Appendix A. Line parameters of a four-finger Lange coupler from its scattering data

A.1 Data

A Lange coupler with four gold fingers on a GaAs substrate 100 µm thick is meant to be matched to ports of impedance Z₀ = 50 Ω and to split power equally (3 dB) at 30 GHz. Port 1 is the input, 2 the through port, 3 the coupled port and 4 the isolated port. The time dependence is exp(jωt), and the reference planes lie at the finger ends.

The following readings are made for the exercise. The midband frequency f₀ is the lowest at which S₂₁ has phase −π/2, and the scattering parameters are read there.

- Finger length: ℓ = 920 ± 2 µm
- Midband frequency: f₀ = 30.0 ± 0.1 GHz
- Reflection: r = Re S₁₁ = -0.045
- Coupled wave: s = Re S₃₁ = 0.680
- Through wave: |S₂₁| = 0.729
- Isolated wave: |S₄₁| = 0.040

Errors are independent standard deviations, with σ = 0.005 for each scattering reading. Sought are the even- and odd-mode impedances Z_e and Z_o of an adjacent pair of fingers, the wave velocity and the capacitances per unit length.

A.2 Model

The results rest on four premises.

(i) The fingers are identical, equally spaced, lossless strips over a ground plane. Ideal bridges at both ends join the first strip to the third (conductor I) and the second to the fourth (conductor II). Ports 1 and 2 are the near and far ends of I, and ports 3 and 4 those of II.

(ii) All waves, on the four strips or on an isolated pair, are TEM waves of one velocity v. A mode of capacitance c per unit length has impedance 1/(vc) and electrical length θ = ωℓ/v.

(iii) A capacitance c_m links nearest neighbours, and none links more distant strips. An edge strip, like each strip of an isolated pair, has capacitance c_g to ground. An inner strip has c_i.

(iv) An uncharged strip added at the edge leaves the capacitance matrix seen at the other strips unchanged.

For an isolated pair,

Z_e = 1/(v c_g), Z_o = 1/[v(c_g + 2c_m)]. (A1)

A floating third strip gives its neighbour a path to ground through c_m and c_g in series. Premise (iv) then requires c_i + c_g c_m/(c_g + c_m) = c_g, so c_i = c_g²/(c_g + c_m).

By (ii), the voltage between two bridged strips obeys the scalar wave equation. It vanishes at both ends, and hence along the whole length for 0 < θ < π. Conductors I and II therefore form a mirror-symmetric pair of lines. In its even mode (+) each conductor has capacitance c_g + c_i. In its odd mode (−) each of the three gaps adds 2c_m, giving c_g + c_i + 6c_m. Eliminating the capacitances with (A1) yields

Z₊ = Z_e(Z_e + Z_o)/(Z_e + 3Z_o),
Z₋ = Z_o(Z_e + Z_o)/(3Z_e + Z_o). (A2)

A.3 Coupling and match

A line of normalised impedance z = Z±/Z₀ between the ports has reflection and transmission coefficients

Γ = j(z − 1/z) sin θ/D, T = 2/D,
D = 2 cos θ + j(z + 1/z) sin θ. (A3)

Superposing the two modes gives S₁₁ = (Γ₊ + Γ₋)/2, S₃₁ = (Γ₊ − Γ₋)/2, S₂₁ = (T₊ + T₋)/2 and S₄₁ = (T₊ − T₋)/2. Both Re T₊ and Re T₋ have the sign of cos θ, so f₀ corresponds to θ = π/2 whatever the impedances. There Γ = tanh(ln z) and T = −j√(1 − Γ²).

Define Z_c = √(Z₊Z₋), m = ln(Z_c/Z₀) and a = ½ ln(Z₊/Z₋). Then ln z = m ± a, and at midband

r = sinh 2m/(cosh 2m + cosh 2a),
s = sinh 2a/(cosh 2m + cosh 2a). (A4)

Match thus requires m = 0, that is Z₀ = Z_c, where by (A2)

Z_c² = Z_e Z_o (Z_e + Z_o)²/[(3Z_o + Z_e)(3Z_e + Z_o)]. (A5)

The two values of z are then reciprocal, and (A3) makes S₁₁ and S₄₁ vanish at every θ. The midband voltage coupling of the matched coupler is

C = tanh a = (Z₊ − Z₋)/(Z₊ + Z₋) = 3(Z_e² − Z_o²)/[3(Z_e² + Z_o²) + 2Z_e Z_o]. (A6)

A.4 Inversion

Since Γ± = r ± s at midband,

m = ½[artanh(r + s) + artanh(r − s)],
a = ½[artanh(r + s) − artanh(r − s)]. (A7)

These give Z_c = Z₀ exp(m) and C = tanh a. In terms of the pair coupling k = (Z_e − Z_o)/(Z_e + Z_o), equations (A6) and (A5) read

C = 3k/(2 + k²), Z_c² = ¼(Z_e + Z_o)²(1 − k²)/(4 − k²).

The first is a quadratic in k whose roots have product 2. For 0 < C < 1 one root lies between 0 and 1, as positive impedances with Z_e > Z_o require:

k = [3 − √(9 − 8C²)]/(2C),
Z_e = Z_c √[(4 − k²)(1 + k)/(1 − k)],
Z_o = Z_c √[(4 − k²)(1 − k)/(1 + k)]. (A8)

The solution therefore exists and is unique for s > 0 and |r| + s < 1. The velocity is v = 4f₀ℓ, and (A1) gives c_g = 1/(vZ_e) and c_m = (1/Z_o − 1/Z_e)/(2v).

The readings yield m = -0.0842, a = 0.8339 and k = 0.5155.

A.5 Propagation of errors

Errors are carried to first order. By (A3), dΓ/dθ is imaginary at θ = π/2, so an error in locating f₀ leaves r and s unchanged to this order. Differentiating (A7) gives

δm = P δr + Q δs, δa = Q δr + P δs,
P, Q = ½{1/[1 − (r + s)²] ± 1/[1 − (r − s)²]}, (A9)

with the upper sign for P. Here P = 1.892 and Q = -0.216. Both m and a have standard deviation σ√(P² + Q²) = 0.0095, which passes to Z_c and C through δZ_c = Z_c δm and δC = (1 − C²) δa.

From 1 − C² = (1 − k²)(4 − k²)/(2 + k²)² and dC/dk = 3(2 − k²)/(2 + k²)² follows

dk/da = (1 − k²)(4 − k²)/[3(2 − k²)].

The logarithmic derivatives of (A8) with respect to k are ±1/(1 − k²) − k/(4 − k²), with the upper sign for Z_e. Hence

δ ln Z_e = δm + g_e δa, δ ln Z_o = δm + g_o δa,
g_e, g_o = [±(4 − k²) − k(1 − k²)]/[3(2 − k²)]. (A10)

Inserting (A9) gives

δ ln Z_e = 1.75 δr + 1.00 δs,
δ ln Z_o = 2.06 δr − 1.71 δs.

Each relative standard deviation is σ times the length of the corresponding coefficient vector. The correlation coefficient of Z_e and Z_o is the cosine of the angle between the two vectors, 0.35. For the capacitances,

δ ln c_g = −δ ln v − δ ln Z_e,
δ ln c_m = −δ ln v − (Z_e δ ln Z_o − Z_o δ ln Z_e)/(Z_e − Z_o), (A11)

with δ ln v = δf₀/f₀ + δℓ/ℓ. Because of the correlation, the terms in δr and those in δs are collected before squares are added.

A.6 Results

The inferred parameters of the model are

- Z_c = 46.0 ± 0.4 Ω
- C = 0.683 ± 0.005
- Z_e = 157.1 ± 1.6 Ω
- Z_o = 50.2 ± 0.7 Ω
- v = 1.104 × 10⁸ m/s, with relative error 0.40 %
- c_g = 57.7 ± 0.6 pF/m
- c_m = 61.4 ± 1.2 pF/m

With c₀ the speed of light, the effective permittivity is ε_eff = (c₀/v)² = 7.37 ± 0.06; its relative error is twice that of v. Take for GaAs the compiled static value ε_r = 12.87 (300 K; Rakita 2019), treated as free of error and of dispersion. The filling factor defined by ε_eff = 1 + q(ε_r − 1) is then q = 0.537 ± 0.005.

The two unused readings provide a check. The model predicts |S₂₁| and |S₄₁| as ½|√[1 − (r + s)²] ± √[1 − (r − s)²]|, or 0.731 and 0.042, each within σ of its reading. This does not test premise (iv), because the scattering matrix depends on the capacitances through Z₊ and Z₋. These fix c_m = (1/Z₋ − 1/Z₊)/(6v) and c_g + c_i = 1/(vZ₊) without (iv), whereas c_g, Z_e and Z_o depend on it.

The sign of r is needed. By (A7), reversing it reverses m and preserves a, so magnitudes alone would admit a second solution, Z_e = 185.9 Ω and Z_o = 59.4 Ω.

A matched equal split requires Z_c = Z₀ and C = 1/√2, for which (A8) gives Z_e = 176.2 Ω and Z_o = 52.6 Ω. The inferred m and C lie 8.8 and 4.8 standard deviations below their design values. At equal velocity, v cancels from the ratios of inferred to design capacitance, which are 1.122 ± 0.011 for c_g and 1.016 ± 0.019 for c_m. Within the model, the gap capacitance agrees with its design value to one standard deviation, and an excess of ground capacitance accounts for both the mismatch and the weak coupling.

Would correcting c_g alone restore both the match and the equal split? The plot shows the deviations of m and C from their design values, each in units of its standard deviation from A.5, as c_g varies with v and c_m = 61.4 pF/m held fixed and c_i following premise (iv). Both lie far below zero at the inferred c_g, 1.122 times the design value, and both come within one standard deviation of zero when c_g returns to its design value.

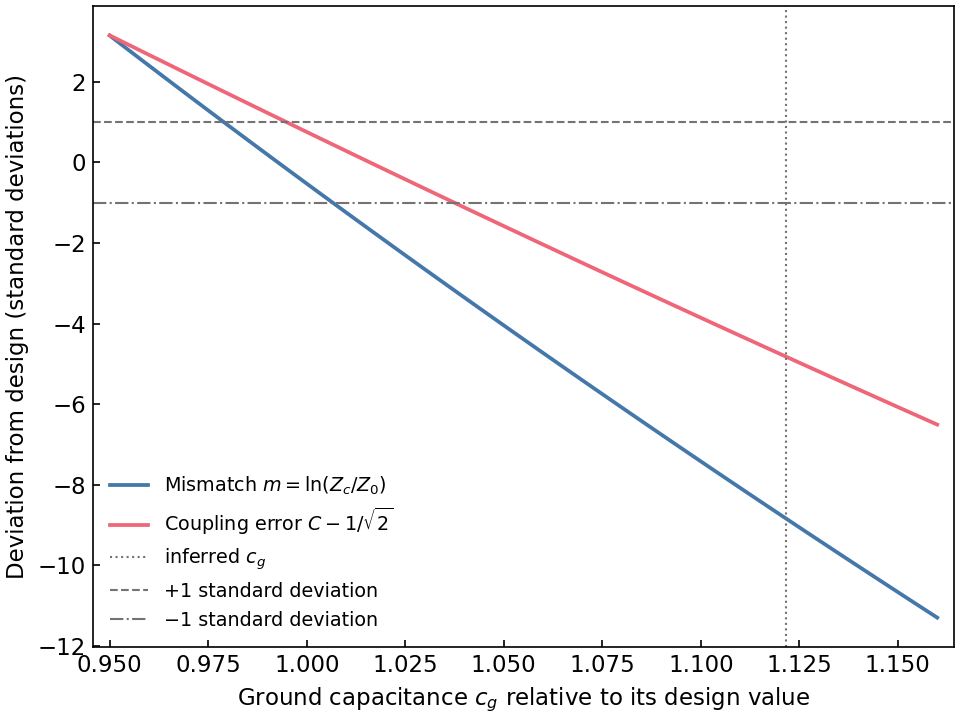

